\section{Length limits of symbol codes for chip-failure correction}

\subsection{Variables and dimensions}

A memory rank consists of $n$ chips, each $w$ bits wide. A codeword collects $t$ successive transfers (beats), so each chip contributes one symbol of $b=wt$ bits, regarded as an element of the field $\mathrm{GF}(q)$ with $q=2^b$. A chip failure is an arbitrary change of that chip's symbol, at a position unknown to the decoder.

We take the code to be linear over $\mathrm{GF}(q)$, with $k\ge1$ data symbols and $r=n-k$ check symbols. Its words $c$ satisfy $Hc=0$, where $H$ is an $r\times n$ matrix of rank $r$ with columns $h_1,\dots,h_n$. Errors $e_i$ in the symbols produce the syndrome
\begin{equation}
s=\sum_{i=1}^{n}e_ih_i .
\end{equation}

The width $b$, in bits per symbol, converts symbol counts into $K=kb$ data bits and $R=rb$ check bits. Conditions on $H$ involve just $n$, $r$ and $q$. A length limit therefore has the form $n\le f(r,q)$, and $w$ and $t$ enter through their product. Since $r$ and $q$ are pure numbers, units leave $f$ undetermined, and we find it by counting.

\subsection{The two limits}

Single-symbol correction (SSC) requires all single errors to have distinct nonzero syndromes. Equivalently, any two columns are linearly independent. The $n(q-1)$ single errors and the error-free case must then fit among $q^r$ syndromes:
\begin{equation}
1+n(q-1)\le q^r,\qquad\text{or}\qquad n\le N_r=\frac{q^r-1}{q-1}.
\label{eq:packing}
\end{equation}
Here $N_r$ is the number of lines through the origin of $\mathrm{GF}(q)^r$, and taking one column from each line attains the bound. For $r=2$ such columns are $(0,1)$ and $(1,x)$, with $x$ running over the field, and $N_2=q+1$.

Additional double-symbol detection (SSC-DSD) requires that no double error share a syndrome with a single error or with the error-free case. Any three columns must then be independent, so $r\ge3$. In the quotient of $\mathrm{GF}(q)^r$ by the line through $h_1$, a space of dimension $r-1$, the other $n-1$ columns remain pairwise independent. Hence $n-1\le N_{r-1}$, which for $r=3$ gives $n\le q+2$.

To attain this length, take the $q$ columns $g(x)=(1,x,x^2)$ together with $g_1=(0,1,0)$ and $g_2=(0,0,1)$. For distinct $x$, $y$, $z$ the possible determinants are
\begin{equation}
\begin{aligned}
\det[g(x),g(y),g(z)]&=(y-x)(z-x)(z-y),\\
\det[g(x),g(y),g_2]&=y-x,\\
\det[g(x),g(y),g_1]&=x^2-y^2,\\
\det[g(x),g_1,g_2]&=1 .
\end{aligned}
\end{equation}
Because $q=2^b$, the field has characteristic 2, so $x^2-y^2=(x-y)^2$ and none of the determinants vanishes. The limits are thus
\begin{equation}
n\le q+1\quad(\text{SSC},\ r=2),\qquad n\le q+2\quad(\text{SSC-DSD},\ r=3).
\label{eq:limits}
\end{equation}
Deleting columns preserves independence, so every shorter length with $k\ge1$ is attained too. Subtracting $r$ turns both limits into one condition on a single scaling variable:
\begin{equation}
u\equiv\frac{k}{q-1}\le1 .
\label{eq:u}
\end{equation}

\subsection{Few and many check symbols}

At the small end, $N_1=1$ for every $q$: one check symbol protects no data against the failure of an unidentified chip, however wide the symbol. For $r\ge2$,
\begin{equation}
N_r=q^{r-1}\left(1+q^{-1}+\dots+q^{-(r-1)}\right).
\end{equation}
The leading length is $q^{r-1}$, with relative correction $1/q$ for wide symbols. As $r\to\infty$ the bracket tends to $q/(q-1)$, which is 2 for binary symbols. A third check symbol can therefore raise the SSC limit from $q+1$ to $q^2+q+1$, or it can provide double-symbol detection with the data capacity unchanged.

\subsection{Narrow and wide symbols}

At fixed $n\ge3$, Eq.~\eqref{eq:packing} reads $R\ge R_0=\log_2[1+n(q-1)]$, and the least number of check symbols for SSC is $\lceil R_0/b\rceil$. Factoring out $nq$ and expanding the logarithm for $q\gg1$ gives
\begin{equation}
R_0=b+\log_2n-\frac{n-1}{nq\ln2}+O(q^{-2}).
\end{equation}
The leading terms are $b$ bits for the error value and $\log_2n$ bits for its position. As $b$ grows, $R_0/b$ approaches 1 from above. The least redundancy is then $R=2b$, independent of $n$, because the position occupies a whole symbol.

For narrow symbols, $q\ll n$, factoring out $n(q-1)$ gives instead
\begin{equation}
R_0=\log_2n+\log_2(q-1)+\frac{1}{n(q-1)\ln2}+O(n^{-2}).
\end{equation}
The least redundancy lies between $R_0$ and $R_0+b$, so it grows logarithmically with length. The regimes meet at $R_0=2b$, that is, at
\begin{equation}
b_\times=\log_2(n-1).
\label{eq:cross}
\end{equation}

If the number of data bits is fixed instead, Eq.~\eqref{eq:u} requires
\begin{equation}
K\le K_{\max}=b\,(2^b-1).
\end{equation}
At $b=1$ this leaves one data bit, and the two codes are threefold and fourfold repetition. For large $K$, the threshold width $b_*$ solves $b\,2^b=K+b$. Dropping the last term gives
\begin{equation}
b_0=\frac{W(K\ln2)}{\ln2},
\end{equation}
where $W$ is the principal branch of Lambert's function, defined by $W(v)\exp W(v)=v$. Since $b_0=\log_2K-\log_2b_0$, the width scales as $\log_2K-\log_2\log_2K$. Setting $b_*=b_0+\delta$ and linearising yields $\delta\,[2^{b_0}(1+b_0\ln2)-1]=b_0$. For $2^{b_0}=K/b_0\gg1$, therefore,
\begin{equation}
b_*\simeq b_0+\frac{b_0^2}{K(1+b_0\ln2)} .
\label{eq:bstar}
\end{equation}

\subsection{Short and long codes}

Let the decoder correct one symbol when $s$ is a nonzero multiple of a column, and report failure for any other nonzero $s$. Consider two failed chips for the $r=2$ code, or three for the $r=3$ code. We assume, as a model, that their error values are independent and uniform over the $q-1$ nonzero elements.

The $r$ columns of the failed chips form a basis. The $(q-1)^r$ error patterns thus map one-to-one onto the syndromes whose coordinates in that basis are all nonzero. Each of the other $k$ columns also has all coordinates nonzero, since otherwise $r$ columns would be dependent. Its $q-1$ nonzero multiples are therefore among these syndromes, and each causes a miscorrection. The miscorrection probability is $P_r=k(q-1)/(q-1)^r$, or
\begin{equation}
P_2=u,\qquad P_3=\frac{u}{q-1}.
\label{eq:mis}
\end{equation}

For short codes with wide symbols, $k\ll q$,
\begin{equation}
P_2=\frac{k}{q}\left[1+\frac1q+O(q^{-2})\right],\qquad
P_3=\frac{k}{q^2}\left[1+\frac2q+O(q^{-2})\right].
\end{equation}
For long codes, the detected fraction of double failures, $1-P_2=(q+1-n)/(q-1)$, falls linearly to zero at the length limit, where single errors use every nonzero syndrome. Miscorrection overtakes detection at $u=1/2$. In contrast, $P_3$ rises no higher than $1/(q-1)$.

The storage overhead $r/k$ falls with length to the floor $r/(q-1)$. The product $(r/k)P_r=r/(q-1)^{r-1}$ is independent of length, so halving the overhead at fixed $r$ and $b$ doubles the miscorrection probability.

\subsection{Numbers for x8 DRAM}

Take $w=8$ and $t=1$, so that $q=256$. Equation~\eqref{eq:limits} allows 257 chips for SSC and 258 for SSC-DSD. Both then carry 255 data symbols, or 2040 data bits. Three check symbols used for SSC alone would allow 65793 chips.

A data word of 64 bits occupies 8 chips. One extra chip, an overhead of 12.5\%, gives $r=1$ and cannot correct a chip failure. Two extra chips give $n=10$ and $R=16$ bits, against $R_0=11.3$. The crossover of Eq.~\eqref{eq:cross} lies at $b_\times=3.17$, so this rank is in the wide-symbol regime. Keeping the overhead of the single extra chip requires $k=16$ for SSC and $k=24$ for SSC-DSD. The table lists these cases and the limiting one, with probabilities from the model of Eq.~\eqref{eq:mis}.

\begin{center}
\begin{tabular}{r|rrr|rrr}
 & \multicolumn{3}{c|}{SSC, $r=2$} & \multicolumn{3}{c}{SSC-DSD, $r=3$}\\
$k$ & $n$ & $r/k$ (\%) & $P_2$ (\%) & $n$ & $r/k$ (\%) & $10^6P_3$\\
\hline
8 & 10 & 25 & 3.14 & 11 & 37.5 & 123\\
16 & 18 & 12.5 & 6.27 & 19 & 18.8 & 246\\
24 & 26 & 8.33 & 9.41 & 27 & 12.5 & 369\\
255 & 257 & 0.784 & 100 & 258 & 1.18 & 3922
\end{tabular}
\end{center}

With two check symbols, miscorrection of a double failure becomes more probable than its detection from $k=128$ onward.

For $K=64$, the threshold equation has the root $b_*=4.065$, and Eq.~\eqref{eq:bstar} gives 4.066. With two check symbols for SSC, or three for SSC-DSD, symbols must therefore have at least 5 bits. Chips of width $w=4$ read for one beat miss the limit by one symbol: the word needs 16 data symbols and these codes permit 15. Collecting two beats from the same chips restores $b=8$ and gives $u=0.0627$, within the limit for both codes.

The symbol width $b$, treated as continuous in the figure, sets the data capacity $K_{\max}$ shared by SSC with $r=2$ and SSC-DSD with $r=3$. The capacity more than doubles with each added bit of width and approaches the form $b\,2^b$ that defines $b_0$. It reaches $K=64$ bits at $b_*=4.065$, so $b=4$ falls just short with 60 bits, while $b=8$ allows 2040.

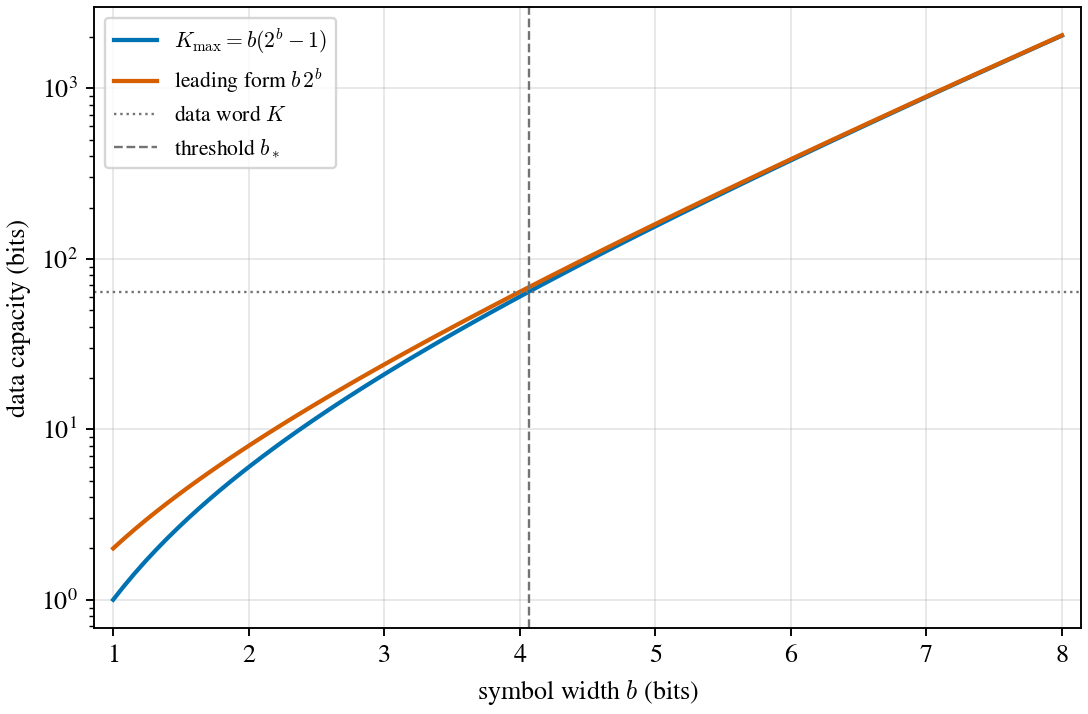

